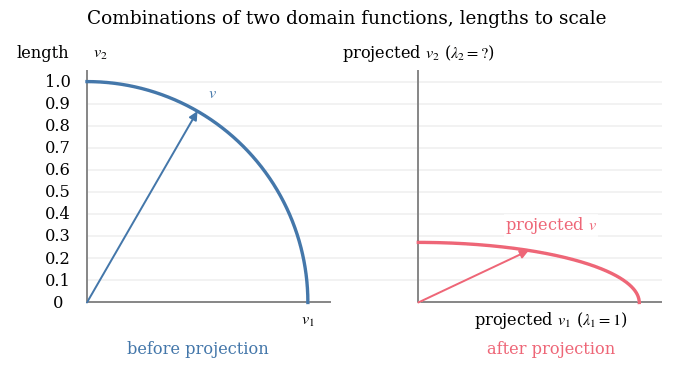

Look at the right-hand panel, at the point where the red curve meets the vertical axis. Read its height and keep that number. It holds the value that the label leaves open, $\lambda_2$.

Here is what we're drawing. In a calculation on HCl, we take combinations of chlorine's atomic functions and remove whatever part lies in the occupied orbitals. What remains can receive excited electrons. On the left, every combination of $v_1$ and $v_2$ has length 1, so the tips trace a quarter circle. On the right is what survives.

Follow the arrow $v$ across. Its tip keeps its horizontal distance from the axis, because $v_1$ passes through untouched. Its height drops from about 0.87 to about 0.24. The ratio is

$$\frac{0.24}{0.87}\approx 0.28 .$$

Every point on the circle is lowered by this same factor, which is why we get an ellipse. Your number should agree with it, since $v_2$ started at height 1.

Now, $\lambda$ is the surviving fraction of the *squared* length. So square your number. That's $\lambda_2$.

Next, a decision. The program discards any direction whose $\lambda$ lies below a threshold. Set the threshold to 0.1: does $v_2$ stay? Compare your squared value, not the height.

It goes. And we pay for it. With a threshold of 0.01, which keeps $v_2$, this local MP2 calculation recovers 99.2 percent of the correlation energy that MP2 gives with no such restriction, in the same modest basis (cc-pVDZ). With 0.1, it recovers 97.0 percent.

Why does such a short remnant matter? Look at the ellipse again: it's flat, but it still has a height. Stretch it vertically by $1/0.28$, roughly 3.6, and the circle is back. The calculation can do just that, by giving the short function a larger coefficient. What counts is which directions are available, and a short arrow points as well as a long one. Only at $\lambda_2=0$, with the curve collapsed onto the horizontal axis, would there be nothing left to stretch.